# Silver in germanium by the dissociative mechanism: which changes make the profile deeper?

## Question

I am modelling the diffusion of silver into undoped germanium at 800 °C through the reaction

$$\mathrm{Ag}_i+V\rightleftharpoons \mathrm{Ag}_s ,$$

in which a mobile interstitial atom fills a vacancy and becomes an immobile substitutional atom. There are two effective diffusivities for this, one limited by vacancies and one by interstitials.

Suppose I change one thing at a time: halve the activity of the silver source, add donors, raise the temperature by 50 K, or put vacancy sources into the bulk. Does the substitutional profile get deeper or shallower, and by how much? Can I see the sign before calculating?

## Answer

In either limit the profile advances with the diffusivity of the limiting species multiplied by the fraction of that species that is free. For each change, ask what it does to these two factors.

### Premises

Take a half-space $x>0$, initially free of metal. Let $C_i$, $C_V$ and $C_s$ be the dilute concentrations of interstitial metal, vacancies and substitutional metal, and let $c_i$, $c_V$ and $c_s$ be their equilibrium values in contact with the source. The surface is held at these values, and $C_V=c_V$ throughout at $t=0$. With constant diffusivities $D_i$ and $D_V$, a net reaction rate $R$, and bulk vacancy sources of rate constant $\gamma$,

$$\begin{aligned}\partial_t C_s&=R,\\ \partial_t C_i&=D_i\,\partial_x^2C_i-R,\\ \partial_t C_V&=D_V\,\partial_x^2C_V-R+\gamma\,(c_V-C_V).\end{aligned}\tag{1}$$

The reaction is taken to be fast enough for the law of mass action to hold locally:

$$\frac{C_s}{c_s}=\frac{C_i}{c_i}\,\frac{C_V}{c_V}.\tag{2}$$

### The two limits

**Vacancies limit the exchange.** The reaction consumes interstitials and vacancies in equal numbers, and for $\gamma=0$ both are resupplied by diffusion from the surface. The relative depletion needed to drive a given flux over a given distance varies as $1/(Dc)$. Take $D_ic_i\gg D_Vc_V$, with the interstitials far ahead of the vacancy front, so that $C_i=c_i$ in the region considered.

Equation (2) then gives $C_V=c_VC_s/c_s$. Adding the first and third lines of (1) eliminates $R$:

$$\left(1+\frac{c_V}{c_s}\right)\partial_tC_s=D_V\frac{c_V}{c_s}\,\partial_x^2C_s,\qquad D_V^*=\frac{D_Vc_V}{c_V+c_s}.\tag{3}$$

The arriving interstitials also fill some of the vacancies present at the start. This conserves $C_s+C_V=c_V$ and leaves a plateau $C_0=c_sc_V/(c_s+c_V)$. Since the interstitials must supply $c_i+C_0$ atoms per volume as they advance, being far ahead means $D_ic_i/(c_i+C_0)\gg D_V^*$.

**Interstitials limit the exchange.** Bulk sources deliver vacancies at a rate of up to $\gamma c_V$, and up to $c_s$ are needed per volume. Take $\gamma c_Vt\gg c_s$, so that $C_V=c_V$. Now $C_i=c_iC_s/c_s$, and the first two lines of (1) give

$$\left(1+\frac{c_i}{c_s}\right)\partial_tC_s=D_i\frac{c_i}{c_s}\,\partial_x^2C_s,\qquad D_i^*=\frac{D_ic_i}{c_i+c_s}.\tag{4}$$

Here there is no plateau, so $C_0=0$.

Both (3) and (4) are linear diffusion equations. With $X$ standing for $V$ or $i$, their solution at constant surface concentration is

$$C_s=C_0+(c_s-C_0)\,\operatorname{erfc}\frac{x}{\ell},\qquad \ell=2\sqrt{D_X^*t}.\tag{5}$$

I call $\ell$ the depth of the profile.

### One formula for the response

Define the bound fraction $f_X=c_s/(c_X+c_s)$, so that $D_X^*=D_X(1-f_X)$. If a change multiplies $D_X$ by $\mu$ and the trapping ratio $c_s/c_X$ by $\rho$, then

$$\frac{D^*_{X,\mathrm{new}}}{D_X^*}=\frac{\mu}{1-f_X+f_X\rho}\approx\mu\,\rho^{-f_X}.\tag{6}$$

The last form agrees with the first to first order in $\ln\rho$ and serves as a quick estimate. Faster motion deepens the profile, and stronger trapping makes it shallower. At fixed time, $\ell$ changes by the square root of (6).

For the baseline I use assumed round parameters, so all numerical results belong to this model and are not data for silver in germanium:

- $c_s$ = 1.0 × 10¹⁵ cm⁻³, $c_i$ = 2.0 × 10¹⁴ cm⁻³ and $c_V$ = 1.0 × 10¹⁴ cm⁻³;
- $D_i$ = 5.0 × 10⁻⁵ cm²/s and $D_V$ = 1.0 × 10⁻⁶ cm²/s.

Then $D_ic_i$ is 100 times $D_Vc_V$, and $D_ic_i/(c_i+C_0)$ is 378 times $D_V^*$. I therefore treat the crystal without bulk sources in the vacancy limit, where its plateau is 9.09 × 10¹³ cm⁻³. After 600 s the two limits give:

| Limit | $f_X$ | $D_X^*$ (cm²/s) | $\ell$ (mm) |
|---|---|---|---|
| vacancy | 0.909 | 9.09 × 10⁻⁸ | 0.148 |
| interstitial | 0.833 | 8.33 × 10⁻⁶ | 1.41 |

### Change 1: halve the source activity

In a dilute solution $c_i$ and $c_s$ are both proportional to the activity, while $c_V$ is a property of the host. The diffusivities $D_i$ and $D_V$ are unchanged, so $\mu=1$.

In the interstitial limit the ratio $c_s/c_i$ stays the same. The profile is halved in height and keeps its depth.

In the vacancy limit $\rho=1/2$. A vacancy meets half as many interstitials and stays free for longer, so **the weaker source gives the deeper profile**. Because most vacancies are bound, $D_V^*$ should nearly double, and (6) gives a factor of 1.83. The area under the erfc part of (5), which is $(c_s-C_0)\ell/\sqrt{\pi}$, still falls, to 0.621 of its former value.

### Change 2: add donors

Assume that in the model the substitutional metal is singly negative, while interstitials and vacancies are neutral with unchanged diffusivities. Take the electrons to be nondegenerate, with a uniform density $n$ far above the metal concentration. Forming a substitutional atom then consumes an electron, so mass action gives $c_s\propto n$ at fixed $c_i$ and $c_V$.

With intrinsic density $n_0$ and ionized donor density $N_D$, neutrality requires $n(n-N_D)=n_0^2$. Choosing $N_D=\tfrac32n_0$ gives $n=2n_0$, so $\rho=2$ in both limits.

The surface concentration doubles, and **both profiles become shallower**. Each effective diffusivity should fall to a little over half. Equation (6) gives factors of 0.524 for $D_V^*$ and 0.545 for $D_i^*$. The vacancy limit responds more strongly because its bound fraction is larger.

### Change 3: raise the temperature

Assume Arrhenius laws $D_X\propto e^{-E_X/k_BT}$, $c_X\propto e^{-H_X/k_BT}$ and $c_s\propto e^{-H_s/k_BT}$. The assumed migration energies are $E_V$ = 0.7 eV and $E_i$ = 0.4 eV. The assumed formation and solution enthalpies are $H_V$ = 2.0 eV, $H_i$ = 1.6 eV and $H_s$ = 1.8 eV.

On heating from $T$ to $T'$, with $\Delta=1/k_BT-1/k_BT'$,

$$\mu=e^{E_X\Delta},\qquad \rho=e^{(H_s-H_X)\Delta}.$$

The estimate in (6) becomes $e^{E_X^*\Delta}$, with the apparent activation energy

$$E_X^*=E_X+f_X\,(H_X-H_s).\tag{7}$$

In the vacancy limit $H_V>H_s$, so heating makes the vacancies both faster and less often bound. The effects add, giving $E_V^*$ = 0.882 eV.

In the interstitial limit $H_i<H_s$, so heating shifts metal onto substitutional sites. This opposes the faster jumps and leaves $E_i^*$ = 0.233 eV.

**Both profiles deepen, the vacancy-limited one by more.** For a rise of 50 K, $D_V^*$ grows by a factor of 1.53 and $D_i^*$ by 1.12. By (7), the temperature slope of $D_i^*$ would change sign if $H_s-H_i$ exceeded $E_i/f_i$ = 0.480 eV.

The first three changes compare as follows, with the last three columns given as factors relative to the baseline:

| Change | Limit | $\mu$ | $\rho$ | $D_X^*$, estimate | $D_X^*$, calculated | Depth |
|---|---|---|---|---|---|---|
| half activity | vacancy | 1 | 1/2 | 1.88 | 1.83 | 1.35 |
| half activity | interstitial | 1 | 1 | 1 | 1 | 1 |
| donors | vacancy | 1 | 2 | 0.533 | 0.524 | 0.724 |
| donors | interstitial | 1 | 2 | 0.561 | 0.545 | 0.739 |
| heating | vacancy | 1.40 | 0.908 | 1.53 | 1.53 | 1.24 |
| heating | interstitial | 1.21 | 1.10 | 1.12 | 1.12 | 1.06 |

### Change 4: add vacancy sources

Sources with $\gamma\gg c_s/(c_Vt)$, which here is 0.0167 s⁻¹, move the crystal from the vacancy limit to the interstitial limit. Vacancies no longer have to travel from the surface, so the larger transport product $D_ic_i$ takes over and **the profile should deepen**. Dividing (4) by (3),

$$\frac{D_i^*}{D_V^*}=\frac{D_ic_i}{D_Vc_V}\cdot\frac{c_V+c_s}{c_i+c_s}.$$

The first factor is 100 and the second is 0.917, so the effective diffusivity rises 91.7-fold. The depth grows by a factor of 9.57, from 0.148 mm to 1.41 mm, which is the largest response of the four.

The normalized concentration $(C_s-C_0)/(c_s-C_0)$ from (5) is plotted against $x$ after 600 s for the vacancy-limited baseline and for each of the four changes, every curve with its own $c_s$ and $C_0$. On the logarithmic axis a change of depth is a sideways shift without a change of shape. Donors move the profile toward the surface, heating by 50 K and halving the activity move it modestly inward, and vacancy sources carry it 9.57 times as deep.

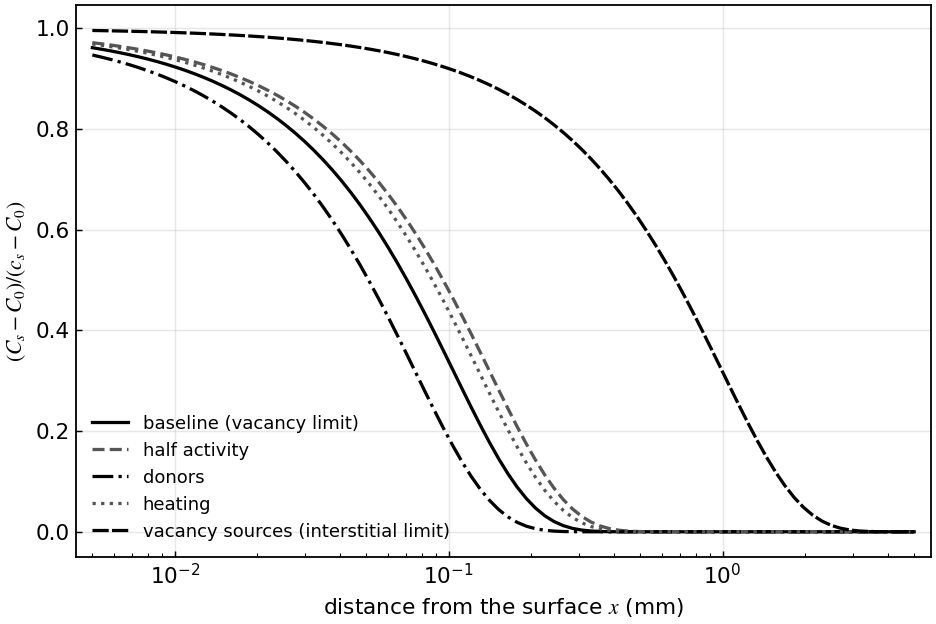

